# Which track factors set my linewidth? Inferring them from a $2^{6-2}$ design

**Question**

I have sixteen wafers from a resist track, one linewidth reading per wafer, and six factors, each set to a low level (−1) or a high level (+1):

- A: soft-bake temperature
- B: post-exposure bake temperature
- C: soft-bake time
- D: development time, 50 s or 70 s
- E: post-exposure bake time
- F: delay between exposure and post-exposure bake

A, B, C and D run through all sixteen combinations. The other two are set by $x_E=x_Ax_Bx_C$ and $x_F=x_Bx_Cx_D$. The readings are made up for this exercise and rounded to the nearest 0.1 nm.

| Run | A | B | C | D | E | F | Linewidth (nm) |
|---|---|---|---|---|---|---|---|
| 1 | − | − | − | − | − | − | 95.8 |
| 2 | + | − | − | − | + | − | 96.4 |
| 3 | − | + | − | − | + | + | 88.8 |
| 4 | + | + | − | − | − | + | 90.5 |
| 5 | − | − | + | − | + | + | 95.3 |
| 6 | + | − | + | − | − | + | 97.1 |
| 7 | − | + | + | − | − | − | 88.3 |
| 8 | + | + | + | − | + | − | 90.2 |
| 9 | − | − | − | + | − | + | 87.0 |
| 10 | + | − | − | + | + | + | 87.8 |
| 11 | − | + | − | + | + | − | 87.8 |
| 12 | + | + | − | + | − | − | 89.7 |
| 13 | − | − | + | + | + | − | 86.2 |
| 14 | + | − | + | + | − | − | 88.3 |
| 15 | − | + | + | + | − | + | 88.3 |
| 16 | + | + | + | + | + | + | 88.9 |

You may take two things as given. At most three of the six factors act on the linewidth. Before rounding, the errors of the readings are independent and normal, with mean zero and a common standard deviation $\sigma$, which is unknown but no larger than 0.5 nm.

Which factors act, and how strongly? Is there a development time at which the post-exposure bake temperature stops mattering? And how far can errors in the readings shift the answers?

---

**Answer**

The plan is to show that any three factors form a complete experiment inside your sixteen runs, use this to find the acting three, and then read off their coefficients.

## The model and one sum over the runs

For a set $W$ of factors, let $x_W$ be the product of their coded levels, with $x_\varnothing=1$. The 64 products are linearly independent functions on the 64 possible settings, so every mean linewidth can be written as

$$\mu=\sum_W \beta_W x_W .$$

If a factor does not act, $\beta_W=0$ for every $W$ that contains it. A main effect here means the coefficient $\beta_A$, which is half the change from low to high level, averaged over all settings of the other factors.

Attach a free variable $t_i$ to each factor and sum over your runs:

$$\sum_{\text{runs}}\prod_{i=A}^{F}(1+t_ix_i)=16\,(1+t_At_Bt_Ct_E+t_Bt_Ct_Dt_F+t_At_Dt_Et_F).\tag{1}$$

To see this, expand the product on the left. It becomes $\sum_W t_W\sum_{\text{runs}}x_W$, where $t_W$ is the product of the $t_i$ in $W$. Replace $x_E$ by $x_Ax_Bx_C$ and $x_F$ by $x_Bx_Cx_D$, and use $x_i^2=1$. Each $x_W$ turns into a product of distinct letters from A to D. Over the full set of sixteen combinations such a product sums to zero, unless no letter is left, when it sums to 16. No letter is left for four sets: the empty set, ABCE, BCDF and ADEF. The last is the product of the two before it, with squared letters removed.

These sets give the defining relation

$$I=ABCE=BCDF=ADEF .$$

Its shortest word has four letters, so the resolution is $R=4$.

## Aliases

From the readings $y_r$ form the contrasts

$$c_W=\frac1{16}\sum_{r=1}^{16}x_W(r)\,y_r .$$

Insert the model. The coefficient $\beta_V$ enters the expectation of $c_W$ with weight $\frac1{16}\sum x_Vx_W$. By the sum above this weight is 1 if $VW$, after squared letters are removed, is one of the four sets in the defining relation, and 0 otherwise. Each contrast therefore estimates a sum of four coefficients. For instance,

$$\langle c_{BD}\rangle=\beta_{BD}+\beta_{CF}+\beta_{ACDE}+\beta_{ABEF}.$$

The two-factor interactions fall into these groups:

$$AB=CE,\quad AC=BE,\quad AD=EF,\quad AF=DE,\quad BD=CF,\quad BF=CD,\quad AE=BC=DF.$$

The same argument holds for any regular $2^{k-p}$ fraction. There $p$ independent words generate $2^p$ sets, the empty one included, and each effect shares its contrast with $2^p-1$ others. A word may carry a minus sign, which then appears in the sum of coefficients.

## Any three factors form a full factorial

Pick a set $T$ of factors. In (1), put $t_i=0$ for factors outside $T$, and $t_i=\pm1$ for those inside. The factor $1+t_ix_i$ is then 2 in runs where $x_i=t_i$ and 0 in all others. The left side equals $2^{|T|}$ times the number of runs with that combination of levels.

If $T$ has three factors, every word on the right contains a factor outside $T$ and vanishes. The number of runs is $16/2^3=2$ for each of the eight combinations. So each of the 20 triples gives a full $2^3$ factorial, run twice.

In general, a set of $R-1$ factors contains no defining word, and each of its level combinations occurs $2^{k-p-R+1}$ times. The size $R-1$ cannot be raised for all sets: with $T=ABCE$, equation (1) gives $1+t_At_Bt_Ct_E$ runs per combination, which is 2 for half of the combinations and 0 for the rest.

## Which three factors act?

If all acting factors lie in $T$, the two runs that share a combination of $T$ have the same mean. Their difference $d$ is then pure error. The best fit by any function of the factors in $T$ is the mean of each pair, and it leaves the sum of squares

$$S_T=\frac12\sum_{\text{8 pairs}}d^2=\sum_{r}y_r^2-16\sum_{W\subseteq T}c_W^2 .\tag{2}$$

The second form holds because the eight columns $x_W$ with $W\subseteq T$ are orthogonal, have squared length 16, and span all functions of the three factors.

Triples inside one defining word share their value of $S_T$. Since $x_Ax_Bx_Cx_E=1$ in every run, two runs that agree in three of these factors agree in the fourth, so the pairs are the same. That leaves eleven values to compute:

| Triples | $S_T$ (nm²) |
|---|---|
| the four inside ABCE | 157 |
| the four inside BCDF | 9.56 |
| the four inside ADEF | 94.0 |
| ABD | 1.43 |
| ABF | 158 |
| ACD | 94.7 |
| ACF | 122 |
| BDE | 8.56 |
| BEF | 166 |
| CDE | 102 |
| CEF | 129 |

The smallest value belongs to ABD: soft-bake temperature, post-exposure bake temperature and development time. The runner-up is BDE.

**Could rounding have changed the choice?** Let $\delta=$ 0.0500 nm be half the rounding step. The rounding errors form a vector of length at most $\sqrt{16}\,\delta=4\delta$. Since $\sqrt{S_T}$ is the distance from the vector of readings to a linear subspace, rounding moves it by at most $4\delta=$ 0.200 nm. The two smallest distances are 1.20 nm and 2.93 nm. Their gap exceeds $8\delta$, so the unrounded readings select the same triple.

**Could noise have done it?** Suppose another triple $T$ contained all acting factors. For unrounded readings, the eight differences would be independent normal variables of variance $2\sigma^2$, and $S_T/\sigma^2$ would follow a chi-square distribution with 8 degrees of freedom. Half of such a variable has density $h^3e^{-h}/6$. Repeated integration by parts gives its tail,

$$P(h)=e^{-h}\left(1+h+\frac{h^2}{2}+\frac{h^3}{6}\right).\tag{3}$$

Take the runner-up's distance, reduce it by the largest rounding shift, and use your upper limit $\sigma_{\max}$:

$$h=\frac{(\sqrt{S_{BDE}}-4\delta)^2}{2\sigma_{\max}^2}=\text{14.9} .$$

The tail decreases with $h$, so a smaller $\sigma$ or a larger $S_T$ makes it smaller still. For every triple other than ABD, a residual as large as the one found would occur with probability at most 2.4 × 10⁻⁴ if that triple held all acting factors.

Rejecting all those triples also tells you that A, B and D all act. If only two of them did, or one, the acting factors would also fit into one of the rejected triples.

## The coefficients

With the acting factors in $T=ABD$, only subsets of $T$ have nonzero coefficients. Two different subsets of $T$ cannot be aliases, because their product has at most three letters and the shortest word has four. Each contrast $c_W$ with $W\subseteq T$ therefore estimates $\beta_W$ alone:

| Coefficient | Estimate (nm) |
|---|---|
| mean | 90.40 |
| A | 0.713 |
| B | -1.337 |
| D | -2.400 |
| AB | 0.050 |
| AD | -0.037 |
| BD | 2.013 |
| ABD | -0.100 |

## How errors carry through

An error $e_r$ in reading $r$ changes $c_W$ by $\pm e_r/16$. For independent errors of variance $\sigma^2$,

$$\operatorname{Var}c_W=\frac{16\,\sigma^2}{16^2}=\frac{\sigma^2}{16},\qquad \operatorname{Cov}(c_V,c_W)=\frac{\sigma^2}{16^2}\sum_r x_Vx_W=0\quad(V\neq W\subseteq T).$$

The eight pair differences supply the variance. Each has $\langle d^2\rangle=2\sigma^2$, so $s^2=S_{ABD}/8$ estimates $\sigma^2$ without bias for unrounded readings. Your data give $s=$ 0.423 nm, and a standard error $s/4=$ 0.106 nm for every coefficient.

For a confidence interval, note that the coefficients depend on the pair means and $s$ on the pair differences. These are independent for normal errors of equal variance. Hence $4(c_W-\beta_W)/s$ follows Student's distribution with 8 degrees of freedom. With $u=\sqrt8\tan\theta$ and $v=\sin\theta$, the integral of its density from $-t$ to $t$ becomes

$$\frac{35}{16}\int_0^w(1-v^2)^3dv=\frac{35}{16}\left(w-w^3+\frac{3w^5}{5}-\frac{w^7}{7}\right),\qquad w=\frac{t}{\sqrt{8+t^2}} .\tag{4}$$

Setting this equal to 0.95 gives $t=$ 2.306.

Rounding adds two shifts. It moves $c_W$ by at most $\delta$, because $c_W$ is an average of readings with signs. It moves $s=\sqrt{S_{ABD}/8}$ by at most $4\delta/\sqrt8=\sqrt2\,\delta$. The interval $c_W\pm H$ with

$$H=k+\delta,\qquad k=\frac{t\,(s+\sqrt2\,\delta)}{4}\tag{5}$$

therefore contains the interval that the unrounded readings would give. For the fixed triple ABD, it covers each single coefficient with probability at least 0.95.

Here $H=$ 0.335 nm. The intervals for A, B, D and BD exclude zero. Those for AB, AD and ABD include it, so these three interactions are not resolved by the data.

## Where the post-exposure bake temperature stops mattering

Average over the two soft-bake temperatures. The terms with $x_A$ drop out, and the change in mean linewidth from low to high B is

$$\Delta(x_D)=2(\beta_B+\beta_{BD}x_D).$$

The runs test this at $x_D=\pm1$. Between these levels I assume that $\Delta$ is linear in development time. The estimates are −6.70 nm at 50 s and 1.35 nm at 70 s. The sign changes, and the estimated zero lies at

$$x_D^*=-\frac{c_B}{c_{BD}}=\text{0.665} ,$$

which is a development time of 66.6 s.

This is a ratio of two uncertain numbers, so I test each candidate $x$ directly. If the true zero is $x$, the combination $L(x)=c_B+x\,c_{BD}$ has mean zero before rounding. The two coefficients are uncorrelated, so its variance is $\sigma^2(1+x^2)/16$. Rounding shifts $L$ by at most $\frac{\delta}{16}\sum_r|1+x\,x_D(r)|$. For $|x|\le1$ half the terms are $1+x$ and half are $1-x$, so this bound equals $\delta$. The accepted values satisfy

$$|c_B+x\,c_{BD}|\le k\sqrt{1+x^2}+\delta .\tag{6}$$

The slope of $\sqrt{1+x^2}$ is below 1 in magnitude, and $c_{BD}>k$ here. Both $L(x)-k\sqrt{1+x^2}-\delta$ and $L(x)+k\sqrt{1+x^2}+\delta$ therefore increase with $x$, and the accepted values form one interval between their zeros. It runs from $x=$ 0.483 to $x=$ 0.878, or from 64.8 s to 68.8 s. If the true zero lies within the tested times, this interval covers it with probability at least 0.95.

At which development times could the post-exposure bake temperature have no effect on the mean linewidth? The plot shows the estimate of $\Delta$, averaged over the two soft-bake temperatures and assumed linear in development time, between the limits $\pm2(k\sqrt{1+x_D^2}+\delta)$ that follow from (6) at confidence level 0.95. The estimate crosses zero at 66.6 s, while the upper and lower limits cross it at 64.8 s and 68.8 s, the two ends of the accepted interval.

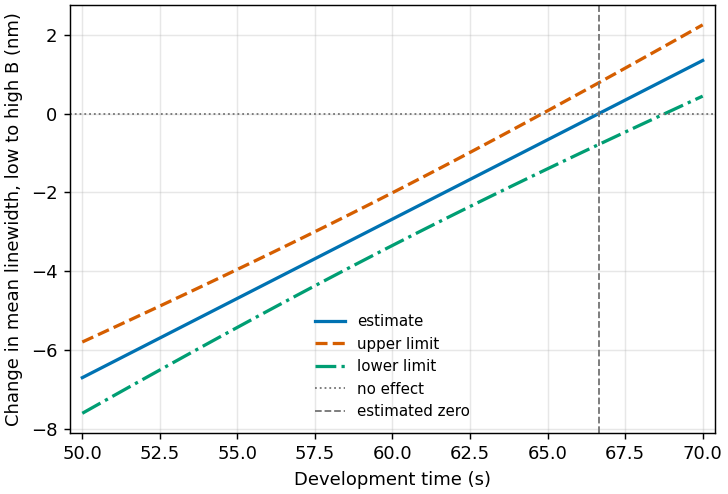

## What rests on the three-factor premise

In every run $x_Bx_D=x_Cx_F$. Add any amount to $\beta_{BD}$ and subtract it from $\beta_{CF}$, and all sixteen expected readings stay the same. The contrast $c_{BD}$ estimates the sum $\beta_{BD}+\beta_{CF}+\beta_{ACDE}+\beta_{ABEF}$. With A, B and D as the acting factors, the premise that at most three factors act leaves only $\beta_{BD}$ in this sum, since C, E and F are then inactive. Without that premise, the development time found above would not follow from these runs.

**In short:** A, B and D act. Their main effects are 0.713 nm, −1.34 nm and −2.40 nm, the BD interaction is 2.01 nm, each within ±0.335 nm, and the bake temperature effect averaged over A vanishes near 66.6 s of development.